# What the lower component does to a p$_{1/2}$ level

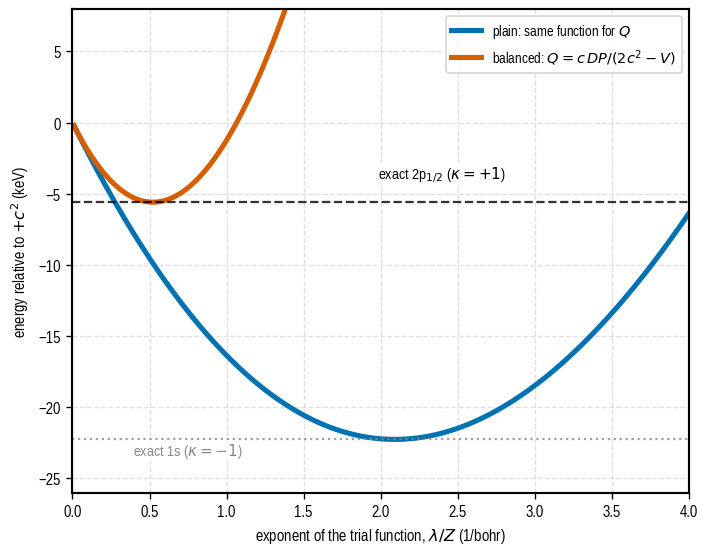

The ion is Zr$^{39+}$ with a point nucleus. Each curve is the upper root of a two-function Dirac matrix for $\kappa=+1$, with large component $P=r^2e^{-\lambda r}$. Only the small component $Q$ differs.

## Reading the two wells

1. **The curves leave zero together.** At small $\lambda$ the attraction, $-Z\langle1/r\rangle=-Z\lambda/2$, dominates, and both choices of $Q$ share it.

2. **They part through curvature.** To lowest order the energy is $-Z\lambda/2+k\lambda^2/2$, with its minimum at $\lambda=Z/2k$ and a depth of $Z^2/8k$. Compare the two minima, first along the horizontal axis and then in depth: either ratio shows how much kinetic energy blue has lost.

3. **The loss is a projection.** The coupling needs $DP=P'+\kappa P/r$. With $Q\propto P$, the derivative part integrates to zero, leaving $\kappa\langle1/r\rangle=\lambda/2$, whereas the full norm of $DP$ is $\lambda$ times that of $P$. Squared, this gives $k=1/4$ instead of 1.

4. **Blue touches the dotted line.** Its energy, rest energy included, is
$$E=-Z\langle1/r\rangle+\sqrt{c^4+c^2\kappa^2\langle1/r\rangle^2}.$$
The sign of $\kappa$ has vanished. For $|\kappa|=1$ the minimum is $c^2\sqrt{1-(Z/c)^2}$, exactly the 1s energy, though no physical $\kappa=+1$ state exists there.

## What the settings control

5. **Changing the shape of $P$ cannot lift the blue minimum.** Only $\langle1/r\rangle$ enters, and rescaling any admissible function tunes it to the same optimum. Enlarging the basis need not help either: with identical splines for $P$ and $Q$, the spurious level survives on a 60-interval grid.

6. **Orange settles at the dashed line.** Its $Q$ follows $DP$ at every $\lambda$, so the kinetic cost is kept. Here the exponent does its proper job of fitting 2p$_{1/2}$. Balance also sets a floor for any $P$, only 0.03 keV below the exact level, which is less than the thickness of the line.